# Early-time filling law of a segregation getter

## Premises

**Student:** Suppose a thin surface layer dissolves an impurity more readily than the wafer beneath it. If I double that preference, I expect the layer to collect twice as much during an anneal. What is wrong with that?

**Lecturer:** The impurity has to diffuse to the layer before it can be collected. We shall find that your proportionality is the long-time limit for a wafer of unbounded depth, while at short times the preference drops out of the leading term. Let $x$ be the depth into the wafer, measured from its interface with the layer, and let $t$ be the time since the anneal began. Concentrations count atoms per volume, and doses count atoms per area. There are five premises.

1. The temperature $T$ is constant, and nothing varies parallel to the surface.
2. The wafer fills the half-space $x>0$. Its impurity is dissolved, diffuses with a constant diffusivity $D$, and is neither released nor trapped there. The concentration $C(x,t)$ is bounded and starts from the uniform value $C_0$.
3. The layer occupies $-d<x<0$, with $d$ fixed. Its impurity concentration $C_L(t)$ is uniform across it and starts from zero.
4. The interface is in local equilibrium. On each side the impurity forms an ideal dilute solution with a constant standard chemical potential.
5. No impurity crosses the outer face of the layer.

**Student:** Premise 4 worries me. Once the layer is richer than the wafer, shouldn't the impurity flow back out?

**Lecturer:** Equilibrium across an interface equates chemical potentials, and that allows unequal concentrations. Write $C_s(t)=C(0,t)$ for the concentration on the wafer side of the interface. With a common reference concentration $C_r$ and Boltzmann's constant $k_B$, the chemical potential is $\mu_w+k_BT\ln(C_s/C_r)$ on the wafer side and $\mu_L+k_BT\ln(C_L/C_r)$ in the layer, where $\mu_w$ and $\mu_L$ are the standard potentials. Equating the two gives

$$
k\equiv\frac{C_L}{C_s}=\exp\!\left(\frac{\mu_w-\mu_L}{k_BT}\right). \tag{1}
$$

Our convention for the segregation coefficient $k$ is therefore layer over wafer, and $k>1$ when the layer has the lower standard potential. Because the layer is uniform, the gettered dose is

$$
Q(t)=d\,C_L(t)=h\,C_s(t),\qquad h\equiv kd. \tag{2}
$$

We call $h$ the capacity of the layer. It is a length: the thickness of wafer material that holds as much impurity as the layer does when the two are in equilibrium.

## The boundary condition

**Student:** Equation (2) trades one unknown, $Q$, for another, $C_s$. What fixes either of them?

**Lecturer:** Conservation of atoms does. By Fick's law the flux toward increasing $x$ is $J=-D\,\partial C/\partial x$, so inside the wafer

$$
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(x,0)=C_0\quad(x>0). \tag{3}
$$

The layer lies on the side of negative $x$, so the flux entering it is $-J(0,t)$. By premise 5 this flux is the whole of $dQ/dt$. Using (2),

$$
h\frac{dC_s}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{x=0},\qquad C_s(0)=0. \tag{4}
$$

The sign says that the layer gains atoms when the concentration rises with depth. Since $k$ and $d$ appear in (3) and (4) through their product alone, two layers with the same $h$ collect the same dose.

**Student:** You have just written both $C=C_0$ and $C_s=0$ at the starting time. Isn't that a contradiction?

**Lecturer:** The two statements concern different limits. Equation (3) fixes a depth $x>0$ and lets $t$ go to zero. Equation (4) sets $x=0$ first and then lets $t$ go to zero. The layer starts empty, and (2) ties $C_s$ to its content, so $C_s$ must start from zero. The solution will be discontinuous at the corner $x=t=0$, and we shall verify both limits on it.

## Solving the problem

**Student:** Then I can't prescribe the surface concentration, and I can't prescribe the flux. How do you handle a condition that links the rate of change of one to the other?

**Lecturer:** The Laplace transform turns that link into algebra. Define

$$
\bar C(x,p)=\int_0^\infty e^{-pt}\,C(x,t)\,dt,\qquad q=\sqrt{p/D}.
$$

The integral exists for $p>0$ because $C$ is bounded. The transform of a time derivative is $p$ times the transform, minus the initial value. Equation (3) thus becomes $p\bar C-C_0=D\,\partial^2\bar C/\partial x^2$. A particular solution is $C_0/p$, and the homogeneous solutions are $e^{\pm qx}$. Boundedness excludes the growing one, which leaves

$$
\bar C=\frac{C_0}{p}+A\,e^{-qx}.
$$

With $C_s(0)=0$, equation (4) transforms into

$$
hp\left(\frac{C_0}{p}+A\right)=-DqA. \tag{5}
$$

Collect the terms in $A$ and use $p=Dq^2$. This gives $A\,Dq\,(1+hq)=-hC_0$, and hence

$$
\bar C=\frac{C_0}{p}-C_0\,\frac{h}{1+hq}\,\frac{e^{-qx}}{Dq}. \tag{6}
$$

**Student:** Suppose I had insisted on $C_s(0)=C_0$. Would the value at a single point really matter?

**Lecturer:** It would subtract $hC_0$ from the left side of (5), giving $A=0$ and $C=C_0$ at all times. That point carries the dose $hC_s$. Your choice describes a layer that starts with the dose $hC_0$, already in equilibrium with the wafer, and so nothing flows.

**Student:** Agreed. But I don't want the inverse of (6) quoted at me. Can we build it?

**Lecturer:** We can build it from the standard transform of the diffusion kernel, which holds for any distance $r\ge0$:

$$
\int_0^\infty e^{-pt}\,\frac{e^{-r^2/(4Dt)}}{\sqrt{\pi Dt}}\,dt=\frac{e^{-qr}}{Dq}. \tag{7}
$$

The remaining factor in (6) is an elementary integral,

$$
\frac{h}{1+hq}=\int_0^\infty e^{-y/h}\,e^{-qy}\,dy.
$$

The last term of (6) is therefore a superposition of the right side of (7), taken at $r=x+y$ with the weight $C_0e^{-y/h}$. The integrand is positive, so Tonelli's theorem lets us exchange the integrals over $y$ and $t$. A continuous function is determined by its Laplace transform, and we obtain

$$
C=C_0\,(1-E),\qquad E=\int_0^\infty e^{-y/h}\,\frac{e^{-(x+y)^2/(4Dt)}}{\sqrt{\pi Dt}}\,dy.
$$

Now introduce the diffusion length and two dimensionless variables,

$$
\ell=\sqrt{Dt},\qquad u=\frac{\ell}{h},\qquad \xi=\frac{x}{2\ell}.
$$

The substitution $y=2\ell z$ gives

$$
E=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(z+\xi)^2-2uz}\,dz. \tag{8}
$$

Complete the square in the exponent:

$$
-(z+\xi)^2-2uz=-(z+\xi+u)^2+2u\xi+u^2.
$$

The complementary error function is defined by $\operatorname{erfc}w=(2/\sqrt\pi)\int_w^\infty e^{-z^2}dz$, so the integral equals $e^{2u\xi+u^2}\operatorname{erfc}(\xi+u)$. Since $2u\xi=x/h$, the profile in the wafer is

$$
\frac{C(x,t)}{C_0}=1-\exp\!\left(\frac{x}{h}+\frac{Dt}{h^2}\right)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{h}\right). \tag{9}
$$

Setting $x=0$ and using (2) gives the filling law, valid for all $t>0$ under premises 1 to 5:

$$
\boxed{\;\frac{C_s}{C_0}=\frac{Q}{C_0h}=f(u)=1-e^{u^2}\operatorname{erfc}u,\qquad u=\frac{\sqrt{Dt}}{h}\;} \tag{10}
$$

## Checking the solution

**Student:** We went through a transform with a discontinuity sitting in the corner. Does (9) satisfy the equations we started from?

**Lecturer:** Differentiate it. Write $G=e^{-\xi^2}/\sqrt{\pi Dt}$, and use the fact that the derivative of $\operatorname{erfc}w$ is $-2e^{-w^2}/\sqrt\pi$. The exponentials combine, and

$$
\frac{\partial E}{\partial x}=\frac{E}{h}-G,\qquad
\frac{\partial E}{\partial t}=\frac{D}{h^2}E-\frac{D}{h}G+\frac{x}{2t}G.
$$

Because $\partial G/\partial x=-xG/(2Dt)$, a second derivative in $x$ gives

$$
\frac{\partial^2E}{\partial x^2}=\frac{E}{h^2}-\frac{G}{h}+\frac{x}{2Dt}G.
$$

Multiplied by $D$, this equals $\partial E/\partial t$, so the diffusion equation holds. At $x=0$ the term proportional to $x$ vanishes, leaving $h\,\partial E/\partial t=D\,\partial E/\partial x$, which is the balance in (4).

For the starting values, note that $e^{-2uz}<1$ in (8), so that $0<E<\operatorname{erfc}\xi$. At fixed $x>0$, letting $t\to0$ sends $\xi$ to infinity, whence $E\to0$ and $C\to C_0$. At $x=0$, equation (10) gives $f(0)=0$. Both limits are the ones we required.

## The early-time law

**Student:** Equation (10) contains $e^{Dt/h^2}$, which grows without bound. How can it describe a layer that fills up?

**Lecturer:** Go back to the integral. Put $\xi=0$ in (8) and use $(2/\sqrt\pi)\int_0^\infty e^{-z^2}dz=1$:

$$
f(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2}\left(1-e^{-2uz}\right)dz. \tag{11}
$$

For $z>0$ the bracket lies between 0 and 1 and increases with $u$. Hence $f$ also lies between 0 and 1 and increases with $u$. The dose rises throughout the anneal, and no net flow returns to the wafer.

The same integral gives the behaviour at short times. Expand the bracket in powers of $a=2uz$, as $a-a^2/2+a^3/6-\dots$, and use

$$
\int_0^\infty ze^{-z^2}dz=\frac12,\qquad
\int_0^\infty z^2e^{-z^2}dz=\frac{\sqrt\pi}{4},\qquad
\int_0^\infty z^3e^{-z^2}dz=\frac12.
$$

Term by term,

$$
f(u)=\frac{2u}{\sqrt\pi}-u^2+\frac{4u^3}{3\sqrt\pi}+O(u^4). \tag{12}
$$

Multiply by $C_0h$. The first term is the early-time dose,

$$
\boxed{\;Q_0(t)=C_0h\cdot\frac{2}{h}\sqrt{\frac{Dt}{\pi}}=2C_0\sqrt{\frac{Dt}{\pi}}\;} \tag{13}
$$

and the capacity has cancelled from it. The capacity first appears in the second term, $-C_0Dt/h$.

**Student:** That can't be the whole story. By (13), a layer with hardly any capacity would collect as much as an excellent getter.

**Lecturer:** It does so for a shorter time, and we can bound the error. For $a>0$, Taylor's theorem with remainder gives $a-a^2/2<1-e^{-a}<a$. Inserting these in (11) gives $2u/\sqrt\pi-u^2<f<2u/\sqrt\pi$. Divide by $2u/\sqrt\pi$:

$$
1-\frac{\sqrt\pi}{2}\,u<\frac{Q}{Q_0}<1. \tag{14}
$$

So $Q_0$ is an upper bound on the dose at every time and for every capacity. Moreover, the dose falls short of $Q_0$ by less than a chosen fraction $\varepsilon$ whenever $\sqrt\pi\,u/2\le\varepsilon$, that is, whenever

$$
t\le\frac{4\varepsilon^2}{\pi}\,\frac{h^2}{D}.
$$

This gives "early" its meaning: short compared with $h^2/D$. Halving the capacity divides that window by four, and the window closes as $h\to0$.

**Student:** The algebra cancels $h$, but I still don't see why the wafer should be indifferent to it.

**Lecturer:** The wafer responds to the layer through the interface concentration. By (12), $C_s/C_0$ starts as $2u/\sqrt\pi$, which is small while $u$ is small. Doubling $h$ halves this small value, but the drop $C_0-C_s$ that drives diffusion is $C_0$ to leading order in either case.

To confirm it, let $h\to\infty$ in (9) at fixed $x$ and $t$. The profile becomes $C=C_0(1-\operatorname{erfc}\xi)$, that of a perfect sink which holds $C_s$ at zero. The flux into this sink is $D\,\partial C/\partial x=C_0\sqrt{D/(\pi t)}$ at $x=0$. It diverges at the start, but its integral is finite:

$$
\int_0^t C_0\sqrt{\frac{D}{\pi t'}}\,dt'=2C_0\sqrt{\frac{Dt}{\pi}}=Q_0.
$$

The early-time law is thus the law of a perfect sink, with the dose set by the supply from the wafer.

## Saturation

**Student:** Then where does my factor of two come back?

**Lecturer:** It comes back at large $u$. Equation (8) at $\xi=0$ is an integral for $1-f$. Insert $1-z^2<e^{-z^2}<1$, and use $\int_0^\infty e^{-2uz}dz=1/(2u)$ and $\int_0^\infty z^2e^{-2uz}dz=1/(4u^3)$:

$$
\frac{1}{\sqrt\pi\,u}\left(1-\frac{1}{2u^2}\right)<1-f(u)<\frac{1}{\sqrt\pi\,u}. \tag{15}
$$

Hence $C_s\to C_0$ and $Q\to C_0h$ as $t\to\infty$. The saturated dose is proportional to $k$, as you expected. The unfilled fraction decays asymptotically as $h/\sqrt{\pi Dt}$, a power of time. Between the two limits, solving $f(u)=1/2$ numerically gives $u$ = 0.769, so the layer is half full after 0.591 times $h^2/D$.

## A wafer of finite thickness

**Student:** Now I object to the saturation. A wafer of thickness $W$ contains the dose $C_0W$. If $h$ exceeds $W$, your layer ends up with more atoms than there were.

**Lecturer:** The limit $C_0h$ rests on the unbounded supply in premise 2. Replace the half-space by a slab $0<x<W$ with no flux through its back face, and keep the other premises. The transformed solution with zero slope at $x=W$ is $\bar C=C_0/p+B\cosh q(W-x)$. Condition (4) becomes

$$
hp\left(\frac{C_0}{p}+B\cosh qW\right)=-DqB\sinh qW.
$$

Its solution is $B=-hC_0/(Dq\,\Delta)$, with $\Delta=hq\cosh qW+\sinh qW$. The transform of the dose $Q_W$ collected from the slab is then

$$
\bar Q_W=h\,\bar C(0,p)=\frac{C_0h\,\sinh qW}{p\,\Delta}. \tag{16}
$$

This expression is even in $q$, so it is a single-valued function of complex $p$, and its singularities are poles. On the circles $|q|W=n\pi$, with $n$ a large integer, it falls off as $|p|^{-3/2}$. We may therefore close the inversion contour and sum the residues of $e^{pt}\bar Q_W$. With $\lambda=h/W$, the pole at $p=0$ contributes $C_0h/(1+\lambda)$.

**Student:** The other poles are zeros of $\Delta$. How do you know that you aren't missing complex ones?

**Lecturer:** At such a zero, the function $\phi=\cosh q(W-x)$ satisfies $D\phi''=p\phi$, with $\phi'(W)=0$ and $D\phi'(0)=hp\,\phi(0)$. Multiply the differential equation by the complex conjugate of $\phi$ and integrate by parts:

$$
p\left(\int_0^W|\phi|^2dx+h\,|\phi(0)|^2\right)=-D\int_0^W|\phi'|^2dx.
$$

A nonzero $p$ must therefore be real and negative. Put $q=i\beta/W$, so that $p=-D\beta^2/W^2$. Then $\Delta=0$ reads

$$
\tan\beta=-\lambda\beta.
$$

A positive root needs a negative tangent. On each interval $(n-\tfrac12)\pi<\beta<n\pi$, with $n=1,2,\dots$, the sum $\tan\beta+\lambda\beta$ rises steadily from $-\infty$ to a positive value, so there is one root $\beta_n$ in each.

For the residues we need $d\Delta/dp=(q/2p)\,d\Delta/dq$. At a root, $\sinh qW=-hq\cosh qW$, and so

$$
\frac{d\Delta}{dq}=(h+W)\cosh qW+hqW\sinh qW=W\left(1+\lambda+\lambda^2\beta_n^2\right)\cosh qW.
$$

The residue of (16) is consequently $-2C_0h\lambda/(1+\lambda+\lambda^2\beta_n^2)$. Adding the contributions of all the poles gives

$$
Q_W=C_0h\left[\frac{1}{1+\lambda}-\sum_{n=1}^\infty\frac{2\lambda\,e^{-\beta_n^2Dt/W^2}}{1+\lambda+\lambda^2\beta_n^2}\right]. \tag{17}
$$

At long times this tends to $C_0hW/(h+W)$, which is smaller than both $C_0h$ and $C_0W$. That answers your objection: the limit approaches $C_0h$ when $W\gg h$ and approaches the whole content $C_0W$ when $h\gg W$. For any given anneal, comparing (17) with (10) measures the error of treating the wafer as a half-space.

## Iron entering a phosphorus emitter

**Student:** Then take iron entering a phosphorus emitter during a ten-minute anneal at 800 °C. Is that early in your sense?

**Lecturer:** Treat it as a model system in which the emitter is a uniform layer, formed before the anneal and initially free of iron. Let its thickness be $d$ = 0.5 µm, let the wafer start with an iron concentration $C_0$ = 1 × 10¹² cm⁻³, and set $t$ = 600 s. The temperature enters through $D$ and $k$. For these we take the assumed values $D$ = 1 × 10⁻⁶ cm²/s and $k$ = 1 × 10⁴, so the results belong to this model and are not measured properties of iron in silicon. Equations (2), (10) and (13) give:

| Quantity | Value |
|---|---|
| Capacity $h=kd$ | 5000 µm |
| Diffusion length $\sqrt{Dt}$ | 245 µm |
| Time scale $h^2/D$ | 2.50 × 10⁵ s |
| $u=\sqrt{Dt}/h$ | 0.0490 |
| Filled fraction $C_s/C_0=f(u)$ | 0.0530 |
| Interface concentration $C_s$ | 5.30 × 10¹⁰ cm⁻³ |
| Emitter concentration $C_L=kC_s$ | 5.30 × 10¹⁴ cm⁻³ |
| Gettered dose $Q=hC_s$ | 2.65 × 10¹⁰ cm⁻² |
| Early-time dose $Q_0$ | 2.76 × 10¹⁰ cm⁻² |

The anneal lasts less than a hundredth of $h^2/D$, so it is early. The ratio $Q/Q_0$ is 0.9581, which lies between the lower bound 0.9566 from (14) and 1.

**Student:** But give the wafer a thickness of 725 µm. The capacity then exceeds the thickness. Can I still trust that dose?

**Lecturer:** Evaluate (17), with $\lambda$ = 6.90 and $Dt/W^2$ = 0.114. The first six terms of the sum give $Q_W$ = 2.65 × 10¹⁰ cm⁻², lower than the half-space dose by a relative amount of 1.6 × 10⁻⁵. The half-space law therefore describes this anneal, in which the emitter takes up 36.5 % of the wafer's iron. It does not describe the final state: the slab would saturate at 6.33 × 10¹⁰ cm⁻², below the half-space limit $C_0h$ = 5.00 × 10¹¹ cm⁻².

**Student:** And what do I gain in these ten minutes by doubling $k$?

**Lecturer:** Doubling $k$ doubles $h$ and halves $u$, and (10) then raises the dose by 2.1 %. By (14), no increase of $k$ can raise it by more than 4.4 %, because the dose cannot pass the diffusion-limited value $2C_0\sqrt{Dt/\pi}$.

The plot below follows the dose in time for $k$ = 1 × 10⁴ and for twice that value, with $D$, $d$ and $C_0$ unchanged. At ten minutes both half-space curves still lie close to $Q_0$, and your factor of two is approached only long after $h^2/D$, as they level off at their respective values of $C_0h$. The slab of thickness 725 µm, drawn for the original $k$, leaves the half-space curve much sooner and saturates at 6.33 × 10¹⁰ cm⁻².

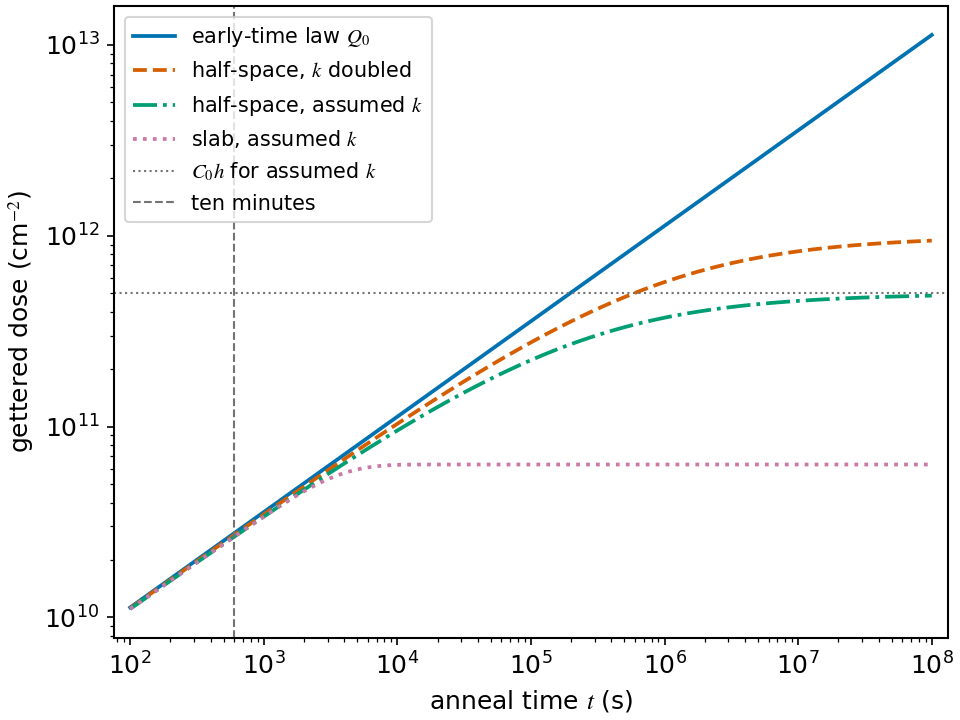

